# Capillary pull of a liquid front on a small sphere

**Conventions and premises.** A rigid sphere of radius $R$ sits in the interface between a liquid and air. The surface tension is $\gamma$. The contact angle $\theta$, with $0<\theta<\pi$, is measured through the liquid and has one value along the whole contact line.

- The unit vector $\mathbf n$ is normal to the undisturbed interface and points from the liquid into the air. Heights $z$ are measured along $\mathbf n$ from the centre of the sphere, and $r$ is the distance from the axis through the centre along $\mathbf n$.
- The contact line is a circle at polar angle $\phi$, counted from the pole on the air side. Its radius is $r_c=R\sin\phi$ and its height is $R\cos\phi$.
- The meniscus is axisymmetric about $\mathbf n$ and in static equilibrium.
- The sphere is much smaller than the capillary length $\ell=\sqrt{\gamma/(\rho g)}$, where $\rho$ is the liquid density and $g$ the acceleration of gravity. Gravity is therefore dropped: liquid and air have the same pressure near the sphere, and weight and buoyancy are omitted.
- The capillary force on the sphere is $f\,\mathbf n$. Positive $f$ points into the air, negative $f$ into the liquid.

## Problem 1. Force at a given contact line

Find $f$ as a function of $\phi$.

### Solution

Let $\psi$ be the angle by which the interface rises toward the air as it leaves the contact line outward. In components along $r$ and $z$, the interface leaves in the direction $(\cos\psi,\sin\psi)$. The wetted part of the sphere starts from the same line in the direction $(\cos\phi,-\sin\phi)$.

The first direction has inclination $\psi$ and the second has inclination $-\phi$. The angle between them, taken through the liquid, is the contact angle:

$$\psi+\phi=\theta,\qquad \psi=\theta-\phi .$$

Now cut the interface just outside the contact line. The cut interface pulls on the sphere with a force $\gamma$ per unit length in the direction $(\cos\psi,\sin\psi)$. The radial parts cancel around the circle, and the axial parts add. The pressure is the same over the whole sphere, so its resultant is zero. Hence

$$f(\phi)=2\pi R\gamma\,\sin\phi\,\sin(\theta-\phi).$$

The force vanishes at $\phi=\theta$, where the interface is flat. It points into the air for $0<\phi<\theta$ and into the liquid for $\theta<\phi<\pi$.

## Problem 2. The two extreme forces

(a) Find the largest pull $P$ into the liquid that the interface can balance.

(b) Find the corresponding limit for a pull into the air, for an interface that touches no other solid near the sphere.

### Solution

The product of sines can be written as

$$\sin\phi\,\sin(\theta-\phi)=\tfrac12\left[\cos(2\phi-\theta)-\cos\theta\right].$$

As $\phi$ runs from $0$ to $\pi$, the argument $2\phi-\theta$ runs from $-\theta$ to $2\pi-\theta$. This interval contains both $0$ and $\pi$, so the cosine reaches both $+1$ and $-1$.

**(a)** An external pull $P$ along $-\mathbf n$ is balanced when $f=P$. The largest value of $f$ occurs at $\phi=\theta/2$:

$$F_{\rm a}=2\pi R\gamma\,\frac{1-\cos\theta}{2}=2\pi R\gamma\,\sin^2\frac{\theta}{2}.$$

For $P>F_{\rm a}$ there is no equilibrium with the sphere attached to the interface.

**(b)** The most negative value of $f$ occurs at $\phi=(\pi+\theta)/2$. Its magnitude is

$$F_{\rm l}=2\pi R\gamma\,\frac{1+\cos\theta}{2}=2\pi R\gamma\,\cos^2\frac{\theta}{2}.$$

The difference is $F_{\rm l}-F_{\rm a}=2\pi R\gamma\cos\theta$. For $\theta<\pi/2$ the interface thus resists a pull into the air more strongly than a pull into the liquid. The direction of the pull decides which of the two limits applies.

## Problem 3. How the force changes as the front recedes

The sphere is held fixed. At a distance $L>R$ from the axis, with $L\ll\ell$, the interface has the height $H$. No other solid touches the interface inside this distance. The liquid recedes, so $H$ decreases.

(a) Find $H$ as a function of $\phi$.

(b) Show that $f$ falls from $F_{\rm a}$ to zero as $\phi$ goes from $\theta/2$ to $\theta$ and the front recedes.

### Solution

**(a)** Consider a ring of the interface between two radii. The pressures on its two sides are equal, so the axial tension forces on its two edges must balance. Therefore $r\sin\psi(r)$ is constant along the meniscus. Its value at the contact line is

$$c=R\sin\phi\,\sin(\theta-\phi),\qquad f=2\pi\gamma c .$$

For slopes with $|\psi|<\pi/2$,

$$\frac{dz}{dr}=\tan\psi=\frac{c}{\sqrt{r^2-c^2}} .$$

Integration from the contact line to $L$ gives

$$H=R\cos\phi+\int_{r_c}^{L}\frac{c\,dr}{\sqrt{r^2-c^2}}
=R\cos\phi+c\,\ln\frac{L+\sqrt{L^2-c^2}}{R\sin\phi\,[1+\cos(\theta-\phi)]} .$$

The last denominator follows from $\sqrt{r_c^2-c^2}=R\sin\phi\cos(\theta-\phi)$.

**(b)** Differentiate $H$ with respect to $\phi$. Both the lower limit $r_c$ and the constant $c$ depend on $\phi$. The explicit height and the moving limit contribute

$$-R\sin\phi-R\cos\phi\,\tan\psi=-\frac{R\sin(\phi+\psi)}{\cos\psi}=-\frac{R\sin\theta}{\cos(\theta-\phi)} .$$

The change of $c$ contributes through

$$\frac{dc}{d\phi}=R\sin(\theta-2\phi),\qquad
\frac{\partial}{\partial c}\frac{c}{\sqrt{r^2-c^2}}=\frac{r^2}{(r^2-c^2)^{3/2}} .$$

Together,

$$\frac{dH}{d\phi}=-\frac{R\sin\theta}{\cos(\theta-\phi)}+R\sin(\theta-2\phi)\int_{r_c}^{L}\frac{r^2\,dr}{(r^2-c^2)^{3/2}} .$$

For $\theta/2<\phi\le\theta$, the cosine and the integral are positive, while $\sin(\theta-2\phi)$ is negative. Both terms are then negative, so $H$ decreases as $\phi$ increases. On the same interval $dc/d\phi<0$, so $f$ decreases too.

A receding front therefore moves the contact line from $\phi=\theta/2$ toward $\phi=\theta$, and $f$ falls from $F_{\rm a}$ to zero. The zero lies at $H=R\cos\theta$. Just beyond it, $\phi>\theta$ and the force points into the liquid.

## Problem 4. A front inclined to the wafer

The liquid forms a wedge on a wafer. The angle between wafer and interface, measured through the liquid, is $\alpha$, with $0\le\alpha<\pi/2$. Find the component of the capillary force that lifts the sphere off the wafer, and its upper bound.

### Solution

Let $\mathbf x$ point along the wafer into the liquid and $\mathbf y$ point away from the wafer. The interface rises from the wafer in the direction $\cos\alpha\,\mathbf x+\sin\alpha\,\mathbf y$. Its normal into the air is

$$\mathbf n=-\sin\alpha\,\mathbf x+\cos\alpha\,\mathbf y .$$

The force $f\mathbf n$ has the lifting component

$$f_y=f\cos\alpha .$$

Since $\cos\alpha>0$ and $f\le F_{\rm a}$,

$$\boxed{\,f_y\le F_{\rm a}\cos\alpha=2\pi R\gamma\,\sin^2\frac{\theta}{2}\,\cos\alpha\,}$$

Equality holds at $\phi=\theta/2$. A negative $f$ gives $f_y<0$ and presses the sphere toward the wafer.

The component along the wafer is $f_x=-f\sin\alpha$. For $\alpha>0$, a force into the air thus pulls the sphere along the wafer toward the dry side as well as upward.

If the front moves a distance $s$ along $\mathbf x$, the height $H$ changes by $s\,\mathbf x\cdot\mathbf n=-s\sin\alpha$. For $\alpha>0$, a front receding along the wafer therefore lowers $H$, as in Problem 3.

## Problem 5. Silica sphere in water

A silica sphere of radius 100 nm touches a wafer under water. Its contact angle is 20°, and the front is inclined at $\alpha=$ 10°. Take $g=$ 9.81 m/s².

The model uses an assumed surface tension of 0.07 N/m, an assumed liquid density of 1000 kg/m³ and an assumed outer distance $L=$ 1000 nm. The wafer holds the sphere with an assumed normal force of up to $F_{\rm h}=$ 3.0 × 10⁻⁹ N. It also carries the force component along its surface. No other normal forces act.

(a) Check the lengths and the clearance between meniscus and wafer.

(b) Find the greatest capillary pull toward the air and its lifting component. Can it detach the sphere?

(c) The receding front first touches the sphere at its air-side pole. The contact line then settles on the branch $\theta/2\le\phi\le\theta$. Find the lifting force at that moment.

(d) Which contact angle would make the upper bound on the lift equal to $F_{\rm h}$?

### Solution

**(a)** The capillary length is $\ell=$ 2.67 mm. It exceeds $L$ by more than a factor of 100, and $L$ exceeds $R$, as the model requires.

The centre of the sphere is at height $R$ above the wafer. The lowest point of the interface at distance $L$ is therefore at height $R+H\cos\alpha-L\sin\alpha$. On the branch considered, the smallest $H$ is $R\cos\theta$, which gives a clearance of 18.9 nm.

For $c\ge0$ the slope $dz/dr$ does not increase with $r$. Along the line of steepest descent, the height above the wafer is then a concave function of $r$, and its minimum lies at an end. At the inner end the height is $R[1+\cos(\phi+\alpha)]$, which is positive here because $\phi+\alpha<\pi$. The meniscus is clear of the wafer throughout.

**(b)** Problem 2 gives

$$F_{\rm a}=2\pi R\gamma\sin^2\frac{\theta}{2},$$

which is 1.33 × 10⁻⁹ N. By Problem 4, the lifting component is at most $F_{\rm a}\cos\alpha=$ 1.31 × 10⁻⁹ N.

This is smaller than $F_{\rm h}$, so the pull toward the air cannot detach the model sphere. A force into the liquid has a component toward the wafer and cannot lift it either.

For comparison, the same sphere free of the wafer could resist a pull into the air of up to $F_{\rm l}=$ 4.27 × 10⁻⁸ N. The ratio $F_{\rm a}/F_{\rm l}=\tan^2(\theta/2)$ is 0.0311.

**(c)** At first touch the flat interface reaches the pole, so $H=R$. The polar angle $\phi_{\rm t}$ of the settled contact line satisfies

$$R=R\cos\phi_{\rm t}+c_{\rm t}\ln\frac{L+\sqrt{L^2-c_{\rm t}^2}}{R\sin\phi_{\rm t}\,[1+\cos(\theta-\phi_{\rm t})]},\qquad
c_{\rm t}=R\sin\phi_{\rm t}\sin(\theta-\phi_{\rm t}) .$$

At $\phi=\theta/2$ the height $H$ is 111 nm, which is above $R$. At $\phi=\theta$ it is $R\cos\theta<R$. Since $H$ decreases between these ends, there is one root on the branch: $\phi_{\rm t}=$ 17.5°.

The force is $f_{\rm t}=2\pi\gamma c_{\rm t}=$ 5.80 × 10⁻¹⁰ N, which is 0.437 of $F_{\rm a}$. Its lifting component is $f_{\rm t}\cos\alpha=$ 5.71 × 10⁻¹⁰ N. By Problem 3, further recession along this branch reduces the lift. In this sequence the front therefore stays below the bound found in (b).

**(d)** Setting $F_{\rm a}\cos\alpha=F_{\rm h}$ gives

$$\theta_{\rm h}=2\arcsin\sqrt{\frac{F_{\rm h}}{2\pi R\gamma\cos\alpha}},$$

which is 30.5°. Detachment by the pull toward the air requires a contact angle above this value. The condition is necessary, because it uses the greatest force that the interface can supply.

How does the lift compare with the holding force as the contact angle changes? The plot shows the upper bound and the lift at first touch against $\theta$, with $R=$ 100 nm, $\gamma=$ 0.07 N/m, $L=$ 1000 nm and $\alpha=$ 10° held fixed. The bound crosses $F_{\rm h}$ at $\theta_{\rm h}$, to the right of the model sphere, while the lift at first touch stays below $F_{\rm h}$ over the whole range shown.

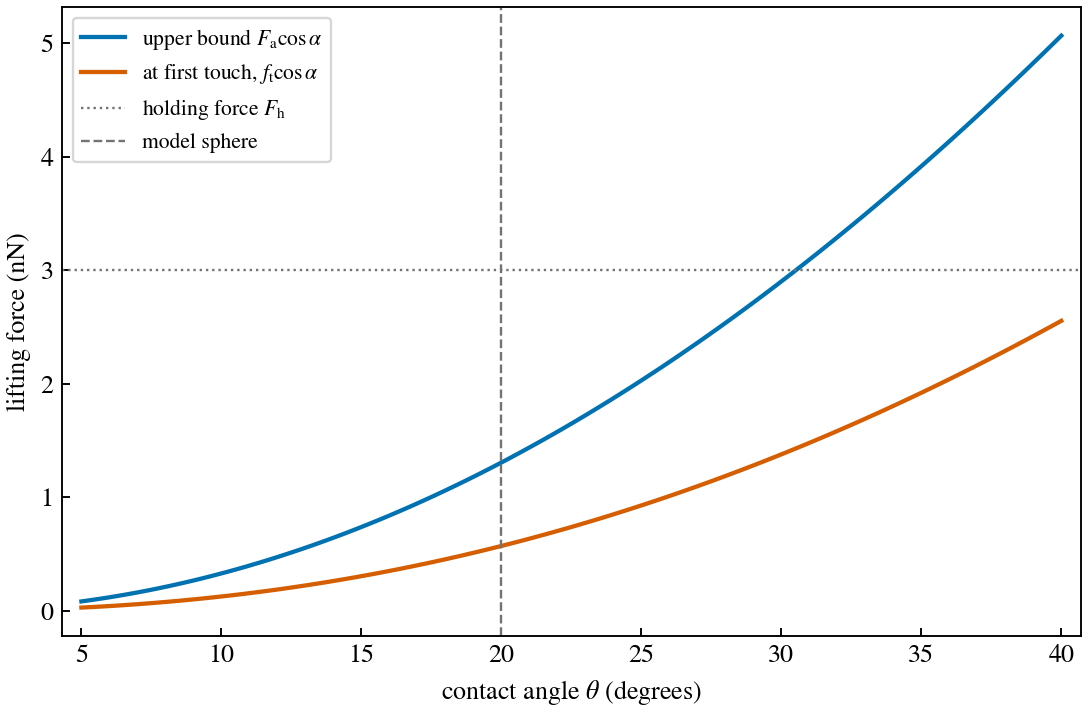

**Result for the model sphere:** the greatest capillary pull toward the air is 1.33 × 10⁻⁹ N, and its greatest lifting component at the given inclination is 1.31 × 10⁻⁹ N.